# Donor density for a contact that tolerates 20% inactive dopants

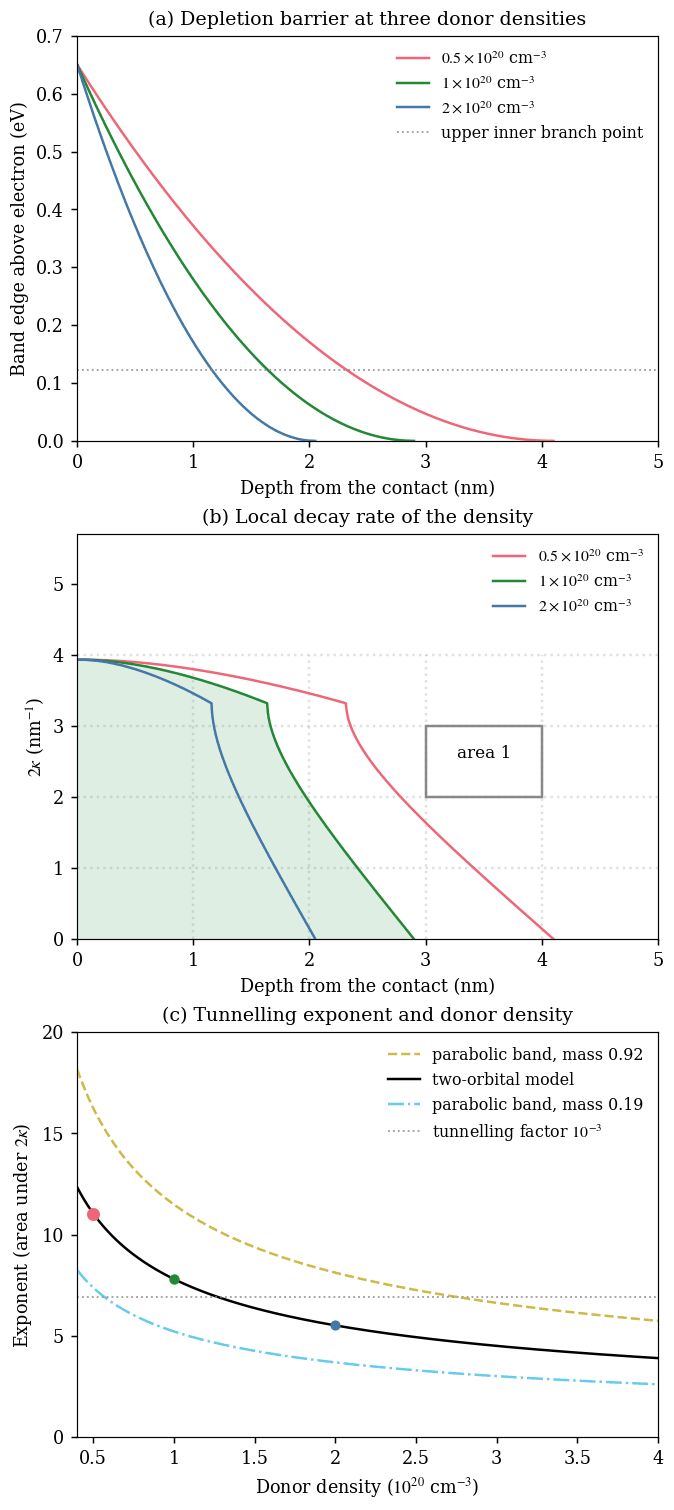

A metal silicide contact on an n-type semiconductor has a 0.65 eV barrier. Electrons at the bulk conduction edge should tunnel through it with a factor of at least $10^{-3}$, even if 20% of the intended donors turn out to be inactive. What density should be specified?

**Scaling.** In panel (b), the salmon curve reaches zero at 4.1 nm and the blue one at 2.05 nm. Four times the donor density $N$ halves the depth, while the starting height stays the same. The profile is only compressed sideways, so its area, the tunnelling exponent $S$, varies as $1/\sqrt{N}$.

**Minimum density.** In panel (c), the black curve meets the dotted line at

$$N_{\min}=(1.28\pm0.05)\times10^{20}\ \text{cm}^{-3}.$$

**Cost of the shortfall.** If this density were specified and 20% were inactive, the exponent would rise from 6.91 to $6.91/\sqrt{0.8}=7.73$. The tunnelling factor would drop to $e^{-7.73}\approx4.4\times10^{-4}$, a loss of more than half.

**Density to specify.**

$$N=\frac{N_{\min}}{0.8}=(1.60\pm0.06)\times10^{20}\ \text{cm}^{-3}.$$

Rounding up to $1.7\times10^{20}$ cm$^{-3}$ covers the reading error.

**Choice of mass.** This value belongs to a two-orbital model with a gap close to silicon's but only one conduction valley. The dashed and dash-dotted curves use rough silicon masses. For a cautious silicon design, take the dashed curve's crossing with the dotted line and divide that by 0.8 instead. The density to specify more than doubles, a change far larger than the reading error.

All three curves assume a smooth donor charge, although donors at $10^{20}$ cm$^{-3}$ sit about 2.2 nm apart, close to the barrier width itself. They also omit the image force, which lowers the barrier. Use the result to choose a starting density for test contacts, not to predict their resistance.